# When an interlock seems more dangerous than its own failures

A silane line has fittings that occasionally leak. A shutoff interlock, taken here as one item made of detector, logic and valve, must close the supply at each leak. How often does a leak meet a dead interlock?

## The model and the quantity

The following premises hold throughout.

- The interlock works at the start of each test interval of length $T$. It fails at constant rate $L$, and the failure stays hidden until the next test.
- A test takes no time, finds every failure and restores the interlock to its initial state. Nothing else restores it.
- Leaks are brief events that form a Poisson process of constant rate $D$, independent of the interlock's state.
- A leak is *unprotected* if it occurs while the interlock is failed.

Let $p$ be the probability that an interval contains at least one unprotected leak. The intervals are independent and alike, so the long-run frequency of such intervals is the hazard rate

$$H=\frac{p}{T}.$$

An interval with three unprotected leaks counts once, just like an interval with one.

The model shutoff has an assumed failure rate $L$ of 0.05 per year and an assumed leak rate $D$ of 1 per year. It is tested every 4 years. Times are in years and rates in inverse years.

## An attempt that is wrong

**The derivation in this section contains an error, and its answer is wrong.** Look for the faulty line as you read.

*Step 1.* The interlock fails between $t$ and $t+dt$ after a test with probability $Le^{-Lt}\,dt$.

*Step 2.* After that failure, a time $T-t$ remains until the next test. Leaks are rare, so the probability of a leak in the remaining time is

$$q(t)=D(T-t).$$

*Step 3.* Sum over all failure times:

$$p_{\text{wrong}}=\int_0^T Le^{-Lt}\,D(T-t)\,dt .$$

**Pause and predict.** Which integration by parts removes the factor $T-t$?

Integrate $Le^{-Lt}$ and differentiate $T-t$:

$$p_{\text{wrong}}=D\left\{\Big[-(T-t)e^{-Lt}\Big]_0^T-\int_0^T e^{-Lt}\,dt\right\}
=D\left[T-\frac{1-e^{-LT}}{L}\right].$$

*Step 4.* Divide by $T$ and call the result $W$:

$$W=D\left[1-\frac{1-e^{-LT}}{LT}\right]\qquad\text{(wrong as a hazard rate)}.$$

For the silane shutoff this gives 0.0937 per year.

## The symptom

**Pause and predict.** Before you compare any numbers, can $H$ exceed the failure rate $L$?

An interval can contain an unprotected leak only if the interlock fails in that interval. The probability of such a failure is $1-e^{-LT}$, so

$$p\le 1-e^{-LT}<LT,\qquad\text{and hence}\qquad H<L .$$

The second inequality is $1-e^{-z}<z$, which holds for every $z>0$.

The attempt gives 0.0937 per year, while the interlock fails at a rate of 0.05 per year. The claimed hazard rate is larger than the failure rate, so the attempt contradicts the definition of $H$.

The value of $p_{\text{wrong}}$ does not raise the alarm by itself. It is 0.375, which lies below 1 and could pass for a probability. The bound that exposes it is $1-e^{-LT}$, which equals 0.181.

## The faulty line

**Pause and predict.** Put $t=0$ into each step of the attempt. Which one gives an impossible value?

Step 2 does. For a failure immediately after a test it gives $q(0)=DT$, which is 4 here. No probability can exceed 1.

The expression $D(T-t)$ is the *expected number* of leaks in the remaining time. The step needs the *probability of at least one*. For a Poisson process the probability of no leak in a time $T-t$ is $e^{-D(T-t)}$, so the correct line is

$$q(t)=1-e^{-D(T-t)} .$$

The words "leaks are rare" hid the exchange. A rate has a unit, so it is neither small nor large until it is multiplied by a time. The number that matters is $DT$, the expected number of leaks per test interval.

## The mended derivation

Steps 1 and 3 stand. With the corrected $q(t)$,

$$p=\int_0^T Le^{-Lt}\left[1-e^{-D(T-t)}\right]dt .$$

**Pause and predict.** The integrand has two terms. What exponent does the second one carry after the factors are multiplied?

It is $-Lt-DT+Dt$, so for $D\ne L$

$$p=1-e^{-LT}-Le^{-DT}\int_0^T e^{(D-L)t}\,dt
=1-e^{-LT}-\frac{L\left(e^{-LT}-e^{-DT}\right)}{D-L}.$$

Put the terms in $e^{-LT}$ over the common denominator. Their coefficient is $-(D-L)-L=-D$, and therefore

$$\boxed{H=\frac1T\left[1-\frac{De^{-LT}-Le^{-DT}}{D-L}\right]}$$

For $D=L$ the integrand is $Le^{-Lt}-Le^{-LT}$, and the integral gives

$$H=\frac{1-(1+LT)e^{-LT}}{T}.$$

## Checks on the result

**Pause and predict.** What happens to $H$ if $L$ and $D$ trade places?

Numerator and denominator of the fraction both change sign, so $H$ stays the same. The reason appears when $p$ is written as a double integral. Let $x$ be the time from the test to the failure, and $y$ the further wait until the next leak. Both are exponentially distributed and independent, and an interval counts if $x+y\le T$:

$$p=\int_0^T\!\int_0^{T-x} LD\,e^{-Lx-Dy}\,dy\,dx .$$

The symmetry turns the bound $H<L$ into a second one, $H<D$. The hazard rate lies below both the failure rate and the leak rate.

**Frequent leaks.** As $D\to\infty$ at fixed $L$ and $T$,

$$H\to\frac{1-e^{-LT}}{T}.$$

Every interval with an interlock failure then counts.

**Rare leaks.** As $D\to0$ at fixed $L$ and $T$,

$$\frac{H}{D}\to 1-\frac{1-e^{-LT}}{LT}.$$

This is the attempt's formula, which is thus the limit of $H$ for small $DT$.

**Rare leaks and rare failures.** If $LT$ and $DT$ are both small, expansion of the exponentials gives

$$H=\frac{LDT}{2}\left[1-\frac{(L+D)T}{3}+\dots\right].$$

The short form $LDT/2$ therefore needs two conditions, $LT\ll1$ and $DT\ll1$. A small leak rate alone does not supply the first.

## The size of the error

For the silane shutoff the two formulas give:

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Probability per interval | 0.375 | 0.139 |
| Hazard rate, per year | 0.0937 | 0.0348 |
| Mean spacing of counted intervals, years | 10.7 | 28.7 |

The attempt overstates the hazard rate by a factor of 2.69. The mended value lies below both $L$ and $D$, as it must.

**Pause and predict.** Can the slip ever *understate* the hazard rate?

It cannot. Since $D(T-t)>1-e^{-D(T-t)}$ for every $t<T$, the wrong integrand is larger throughout the interval, and $W>H$.

The factor also has a meaning. Let $N$ be the number of unprotected leaks in an interval. The attempt computed the mean of $N$, which can be split as

$$\langle N\rangle=p\,\langle N\mid N\ge1\rangle,
\qquad\text{so}\qquad
\frac{W}{H}=\langle N\mid N\ge1\rangle .$$

A counted interval thus contains 2.69 unprotected leaks on average. As a *rate of unprotected leaks*, $W$ is correct and may exceed $L$, because one hidden failure can let several leaks through. As the frequency of intervals with an unprotected leak, it is wrong.

## How the slip hides at short intervals

**Pause and predict.** If the same shutoff is tested more often, does the factor $W/H$ grow or shrink?

Expand $W$ in the same way as $H$:

$$W=\frac{LDT}{2}\left[1-\frac{LT}{3}+\dots\right],
\qquad
\frac{W}{H}=1+\frac{DT}{3}+\dots$$

The omitted terms in the ratio are of second order in $LT$ and $DT$. To leading order the relative error is a third of the expected number of leaks per interval, and $L$ drops out. The factor approaches 1 as $T\to0$. The full formulas give:

| Test interval, years | $DT$ | $W$, per year | $H$, per year | $W/H$ |
|---:|---:|---:|---:|---:|
| 0.25 | 0.250 | 0.00622 | 0.00574 | 1.09 |
| 1 | 1 | 0.0246 | 0.0181 | 1.36 |
| 4 | 4 | 0.0937 | 0.0348 | 2.69 |

In the first two rows $W$ is smaller than $L$, so the symptom is absent although the slip is present. Passing the test $W<L$ does not prove a derivation right. The check $q(0)\le1$ also passes in these rows. What identifies the slip at any interval is the meaning of $q(t)$: a count stands where a probability belongs.

## A last prediction: what does more testing gain?

Suppose the test interval is cut from 4 years to 1 year. Does $H$ fall by the full factor of 4?

Substitute $x=Tu$ and $y=Tv$ in the double integral and divide by $T^2$:

$$\frac{H}{T}=LD\int_0^1\!\int_0^{1-u}e^{-T(Lu+Dv)}\,dv\,du .$$

The integrand falls as $T$ grows, so $H/T$ falls too. If cutting the interval reduces $H$, it therefore does so by less than the factor by which $T$ is cut. Here $H$ falls by a factor of 1.93, whereas $W$ falls by a factor of 3.81. Anyone who reads $W$ as the hazard rate overstates both the hazard and the gain from the extra tests.

The opposite direction needs equal care. Each interval counts at most once, so $H\le1/T$, and $H$ tends to zero as $T\to\infty$. In the same limit $W\to D$: nearly every leak is unprotected. A low $H$ at a very long test interval reflects the small number of intervals, and the rate of unprotected leaks has to be read from $W$.

The rate of unprotected leaks $W$ is compared with the hazard rate $H$ as the test interval $T$ varies, with $L$ fixed at 0.05 per year and $D$ at 1 per year. The curves nearly coincide at short intervals, then separate: $W$ crosses $L$ and climbs towards $D$, while $H$ stays below $L$, passes through a maximum and falls.

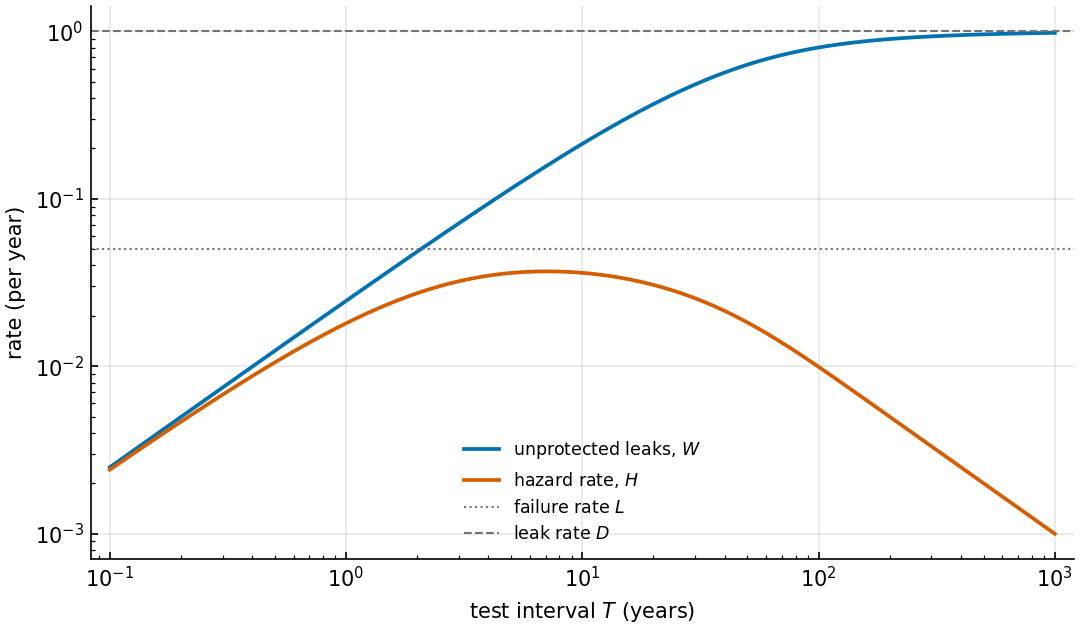

